1. Beside "a free particle": the premises

A particle of mass m > 0 moves along x with constant velocity v, where |v| < c and c is the speed of light. Write β = v/c, γ = 1/√(1 − β²) and h = 2πħ. A composite particle such as an atom stays in one internal state, and m is its whole mass in that state. Four premises are used.

(a) The energy and momentum are E = γmc² and p = γmv, so E includes the rest energy. Under a Lorentz transformation the pair (E/c, p) transforms like (ct, x).

(b) A state of definite momentum is represented by a scalar plane wave exp(iθ) with phase θ = kx − ωt. The phase at a given event has the same value in all inertial frames.

(c) In every inertial frame E = ħω.

(d) Plane waves may be superposed. The position of a superposition ψ is defined as the centroid of |ψ|².

Since γ²(1 − β²) = 1, premise (a) gives

E² − c²p² = γ²m²c⁴(1 − β²) = m²c⁴.   (1)

Dividing p by E removes both γ and m:

p/E = v/c².   (2)

When a single wavelength or phase velocity is quoted, the x axis points along the motion and v > 0.

2. Beside "p = ħk": it follows from E = ħω

Let a primed frame move with velocity u along x, and put γᵤ = 1/√(1 − u²/c²). The coordinates of an event are related by x = γᵤ(x′ + ut′) and t = γᵤ(t′ + ux′/c²). Insert these into the phase and collect the terms in x′ and t′:

kx − ωt = γᵤ(k − uω/c²)x′ − γᵤ(ω − uk)t′.

By (b) this equals k′x′ − ω′t′ at every event, so the coefficients agree:

k′ = γᵤ(k − uω/c²),   ω′ = γᵤ(ω − uk).   (3)

By (a) the energy transforms as E′ = γᵤ(E − up). Subtract ħ times the second of equations (3):

E′ − ħω′ = γᵤ[(E − ħω) − u(p − ħk)].

Premise (c) makes the left side vanish, and also the first term in the bracket. What remains is u(p − ħk) = 0, and since u may be chosen different from zero,

p = ħk.   (4)

The constant that links momentum to wave number is therefore the same as the one that links energy to frequency. The wavelength λ is the distance over which the phase advances by 2π at fixed time, so

λ = 2π/k = h/p = h/(γmv).   (5)

The form λ = h/p holds at every speed 0 < v < c. Relativity enters through the factor γ in the momentum.

3. Beside "ω² = c²k² + (mc²/ħ)²": which root?

Put E = ħω and p = ħk into (1) and divide by ħ²:

ω² = c²k² + ω₀²,   with ω₀ = mc²/ħ.   (6)

This is the dispersion relation. As an equation for ω it has two roots, but (a) makes E positive and (c) then makes ω positive. The root to be used is

ω(k) = √(c²k² + ω₀²),

and the direction of motion is carried by the sign of k. In terms of the velocity,

ω = γω₀,   k = γω₀v/c².   (7)

For a particle at rest k = 0 and ω = ω₀. Its wave is exp(−iω₀t), an oscillation with the same phase at all points of space.

4. Beside "phase velocity": what moves at c²/v

A crest is a locus of constant θ. Along it k dx − ω dt = 0, so it moves with the phase velocity v_ph = ω/k. By (c), (4) and (2),

v_ph = ω/k = E/p = c²/v.   (8)

Because v < c, this exceeds c. To find what a crest is, insert (7) into the phase:

θ = −ω₀γ(t − vx/c²) = −ω₀t′,   (9)

where t′ = γ(t − vx/c²) is the time coordinate of the particle's rest frame. A crest is thus a set of events that are simultaneous in the rest frame.

Two events on one crest, separated by a time Δt ≠ 0, have Δx = (c²/v)Δt. Hence c²Δt² − Δx² = c²Δt²(1 − c²/v²) < 0: their separation is spacelike, and no particle can travel from one to the other. Moreover |exp(iθ)|² = 1 everywhere, so the moving crests of a plane wave displace no feature of |ψ|².

5. Beside "ω = γω₀": a moving clock runs slow, yet the frequency rises

Time dilation lowers the rate of a moving clock by the factor γ, while (7) raises the frequency of the wave by the same factor. The two rates belong to different paths through spacetime. The frequency ω is the rate at which the phase decreases at a fixed position x. Along the path x = vt of the particle the rate is instead

−dθ/dt = ω − kv = γω₀(1 − β²) = ω₀/γ.   (10)

This is the dilated rate of a clock that has angular frequency ω₀ at rest. A clock of that frequency carried with the particle, once set to the phase of the wave, therefore stays in step with the wave at its own position.

6. Beside "group velocity": why dω/dk is the velocity of a packet

Following (d), form the packet

ψ(x, t) = (2π)^(−1/2) ∫ B(k, t) exp(ikx) dk,   B(k, t) = A(k) exp(−iω(k)t).

All integrals run over the whole real axis. The amplitude A is taken to be smooth, to fall off with all its derivatives faster than any power of k, and to be normalised by ∫|A|² dk = 1. Since |B| = |A|, Parseval's theorem gives ∫|ψ|² dx = 1 at all times.

To find the centroid, write x exp(ikx) = −i ∂exp(ikx)/∂k and integrate by parts. The boundary terms vanish because A falls off. The function xψ then has the Fourier amplitude

i ∂B/∂k = [i dA/dk + t (dω/dk) A] exp(−iωt).   (11)

Apply Parseval's theorem to the product of ψ* and xψ, where the star denotes the complex conjugate. The exponential factors cancel, leaving

⟨x⟩ = ∫ A* i (dA/dk) dk + t ∫ |A|² (dω/dk) dk.

The first integral does not depend on time and is the centroid ⟨x⟩₀ at t = 0. Define the group velocity as v_gr(k) = dω/dk, and let ⟨v_gr⟩ be its average with weight |A|². Then

⟨x⟩ = ⟨x⟩₀ + ⟨v_gr⟩t.   (12)

The centroid moves uniformly with the mean group velocity. No expansion of ω(k) was made, so (12) holds for packets of any width and for all t.

7. Beside "v_gr = v": the derivative and the width of the packet

Differentiate (6) with respect to k. The constant ω₀² drops out and 2ω dω/dk = 2c²k. With (c), (4) and (2),

v_gr = c²k/ω = c²p/E = v.   (13)

The group velocity at wave number k is the velocity of a particle with momentum ħk. Equation (6) gives ω > c|k|, so |v_gr| < c for every k. The average in (12) is then also smaller than c in magnitude: the centroid moves more slowly than light, although the crests of each component move faster.

A packet contains a range of wave numbers, so it remains to compare ⟨v_gr⟩ with the group velocity at the mean wave number k̄. Differentiate (13) once more and use (6) and (7):

d²ω/dk² = c²/ω − c⁴k²/ω³ = c²ω₀²/ω³ = ħ/(γ³m).   (14)

This is positive and at most ħ/m. The mean value theorem therefore gives |v_gr(k) − v_gr(k̄)| ≤ (ħ/m)|k − k̄|. Let σₖ be the standard deviation of k with weight |A|². The Cauchy–Schwarz inequality bounds the average of |k − k̄| by σₖ, and so

|⟨v_gr⟩ − v_gr(k̄)| ≤ ħσₖ/m.

As σₖ tends to zero, the velocity of the packet tends to that of a particle with momentum ħk̄.

The same amplitude (11) gives the spreading. Take A real. Then ⟨x⟩₀ = 0, because A dA/dk is the derivative of A²/2 and integrates to zero. The two terms in the bracket of (11) are now imaginary and real respectively, so their squared moduli add:

⟨x²⟩ = ∫ (dA/dk)² dk + t²⟨v_gr²⟩.

Subtracting ⟨x⟩² gives the variance of position,

σₓ²(t) = σₓ²(0) + t²(⟨v_gr²⟩ − ⟨v_gr⟩²).   (15)

The packet spreads because its components have different particle velocities.

8. Beside "v_ph v_gr = c²": the role of the zero of energy

Multiplying (8) by (13) gives

v_ph v_gr = c².   (16)

The product can also be written (ω/k)(dω/dk) = d(ω²)/d(k²). Conversely, then, if (16) holds for all k > 0, integration gives ω² = c²k² + constant. The mass enters through the constant of integration, which is why it is absent from (16).

Now shift the zero of energy by adding a constant Ω to every frequency. Each packet is multiplied by exp(−iΩt). This leaves |ψ|², the wavelength and dω/dk unchanged, but it adds Ω/k to the phase velocity.

The choice Ω = −ω₀ counts the kinetic energy K = E − mc² = (γ − 1)mc² in place of E. From γ² − 1 = γ²β² it follows that

K = γ²mv²/(γ + 1).   (17)

The phase velocity in this convention is

w = (ω − ω₀)/k = K/p = γv/(γ + 1).   (18)

As β tends to zero, w/v tends to 1/2, the value that follows from the nonrelativistic relation K = p²/(2m). The phase velocities c²/v and w thus describe the same |ψ|² with two different zeros of energy.

Premises (b) and (c) single out the first. If ω + Ω, with the same Ω in all frames, is to obey the transformation (3), then ω′ + Ω = γᵤ(ω + Ω − uk). Subtracting the second of equations (3) leaves Ω = γᵤΩ, and hence Ω = 0. Equation (16) belongs to the convention in which ħω includes the rest energy.

9. Beside "after acceleration through U": from voltage to wavelength

One more premise is needed. The particle carries a charge q = ±e, where e is the elementary charge, and crosses a static potential φ(x) according to dp/dt = −q dφ/dx, with no energy lost to radiation or collisions. The accelerating voltage U > 0 is defined by q(φ_start − φ_end) = eU. The wavelength is evaluated in a field-free region behind the accelerating gap, where φ is set to zero so that the free-particle relations apply unchanged.

Differentiating (1) gives dE/dp = c²p/E = v. Along the path, therefore,

dE/dt = v dp/dt = −qv dφ/dx = −q dφ/dt.

The sum E + qφ is conserved. A particle that enters with kinetic energy K₀ leaves with K = K₀ + eU, and one that starts from rest leaves with K = eU.

Insert E = mc² + K into (1). The terms m²c⁴ cancel:

c²p² = (mc² + K)² − m²c⁴ = 2mc²K + K².

Divide by c² and take out the factor 2mK to get p² = 2mK[1 + K/(2mc²)]. Equation (5) then becomes

λ = h/√(2mK[1 + K/(2mc²)]).   (19)

This step made no use of the charge, so (19) holds for neutral particles as well. For a singly charged particle accelerated from rest,

λ = h/√(2meU[1 + eU/(2mc²)]).   (20)

To express the velocities in the same variable, put ε = K/(mc²) = γ − 1. Then E = mc²(1 + ε) and p = mc√(ε(2 + ε)), and (13) and (8) give

v_gr = c√(ε(2 + ε))/(1 + ε),   v_ph = c(1 + ε)/√(ε(2 + ε)).   (21)

In this notation (19) reads λ = (hc/K)/√(1 + 2/ε). As ε grows without bound, λ/(hc/K) tends to 1 and both velocities tend to c, the group velocity from below and the phase velocity from above.

The ratio ε alone fixes the velocities in units of c, so the curves of (21) in the figure hold for any mass. On the logarithmic axes v_ph and v_gr are mirror images about the line at c, because their product is c². The phase velocity w of (18), with the rest energy removed, is close to half the group velocity at small ε and stays below it as both approach c.

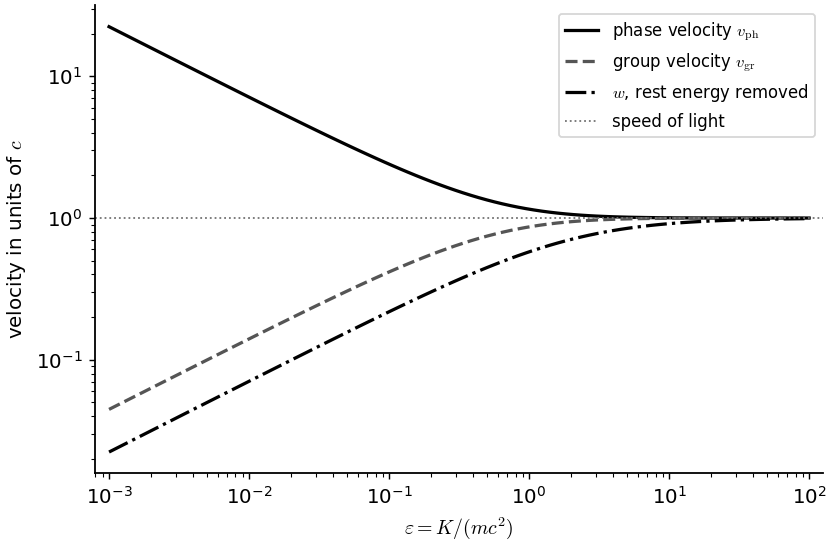

10. Beside "the relativistic correction": at fixed speed or at fixed energy?

There are two nonrelativistic wavelengths to compare with, h/(mv) and h/√(2mK). They differ, because (17) makes K larger than mv²/2.

At the same speed, (5) shows that λ is shorter than h/(mv) by the fraction

δ_v = 1 − 1/γ = ε/(1 + ε).   (22)

At the same kinetic energy, put s = √(1 + ε/2). Equation (19) shows that λ is shorter than h/√(2mK) by the fraction

δ_K = 1 − 1/s = ε/[2s(s + 1)],   (23)

where the last form uses s² − 1 = ε/2.

For y > 0, Taylor's theorem with the Lagrange remainder gives (1 + y)^(−1/2) = 1 − y/2 + (3/8)y²(1 + ξ)^(−5/2), with ξ between 0 and y. The last term lies between 0 and 3y²/8. Setting y = ε/2 yields

ε/4 − 3ε²/32 < δ_K < ε/4.

As ε tends to zero, δ_v/ε tends to 1 and δ_K/ε to 1/4. In that limit the correction at fixed speed is four times the correction at fixed kinetic energy.

11. Beside "sodium atoms from an oven": the numbers

From an oven beam select sodium atoms of mass m = 22.98977 amu and speed v = 1000 m/s. Their rest energy is mc² = 2.14 × 10¹⁰ eV and β = 3.34 × 10⁻⁶. Equation (17) gives the kinetic energy K₀ = 0.119 eV, so that ε = 5.56 × 10⁻¹².

The momentum is p = 3.82 × 10⁻²³ kg m/s, and (5) or (19) gives

λ = 17.36 pm.

The wave number is k = 3.62 × 10¹¹ m⁻¹ and the angular frequency, with the rest energy included, is ω = 3.25 × 10²⁵ s⁻¹. The group velocity c²k/ω equals the beam speed, while the phase velocity is

v_ph = ω/k = 8.99 × 10¹³ m/s,

or 3.00 × 10⁵ times c. Their product is 8.99 × 10¹⁶ m²/s², which is c². With the rest energy removed, (18) gives w = 500 m/s for the same beam and the same wavelength. The relativistic shortening is δ_v = 5.56 × 10⁻¹² at fixed speed and δ_K = 1.39 × 10⁻¹² at fixed kinetic energy, in the ratio four to one found above.

To follow the same atoms through an accelerating gap, let each be singly ionised, and assume as a model that this changes neither its mass nor its speed. A voltage U = 100 kV then raises the kinetic energy of the model ion to K = K₀ + eU, for which ε = 4.67 × 10⁻⁶. Equations (19) and (21) give

λ = 0.0189 pm,   v_gr = 9.16 × 10⁵ m/s,   v_ph = 9.81 × 10¹⁰ m/s,

and (23) gives δ_K = 1.17 × 10⁻⁶. The acceleration multiplies the group velocity by 916 and divides the phase velocity by the same factor, so their product remains c².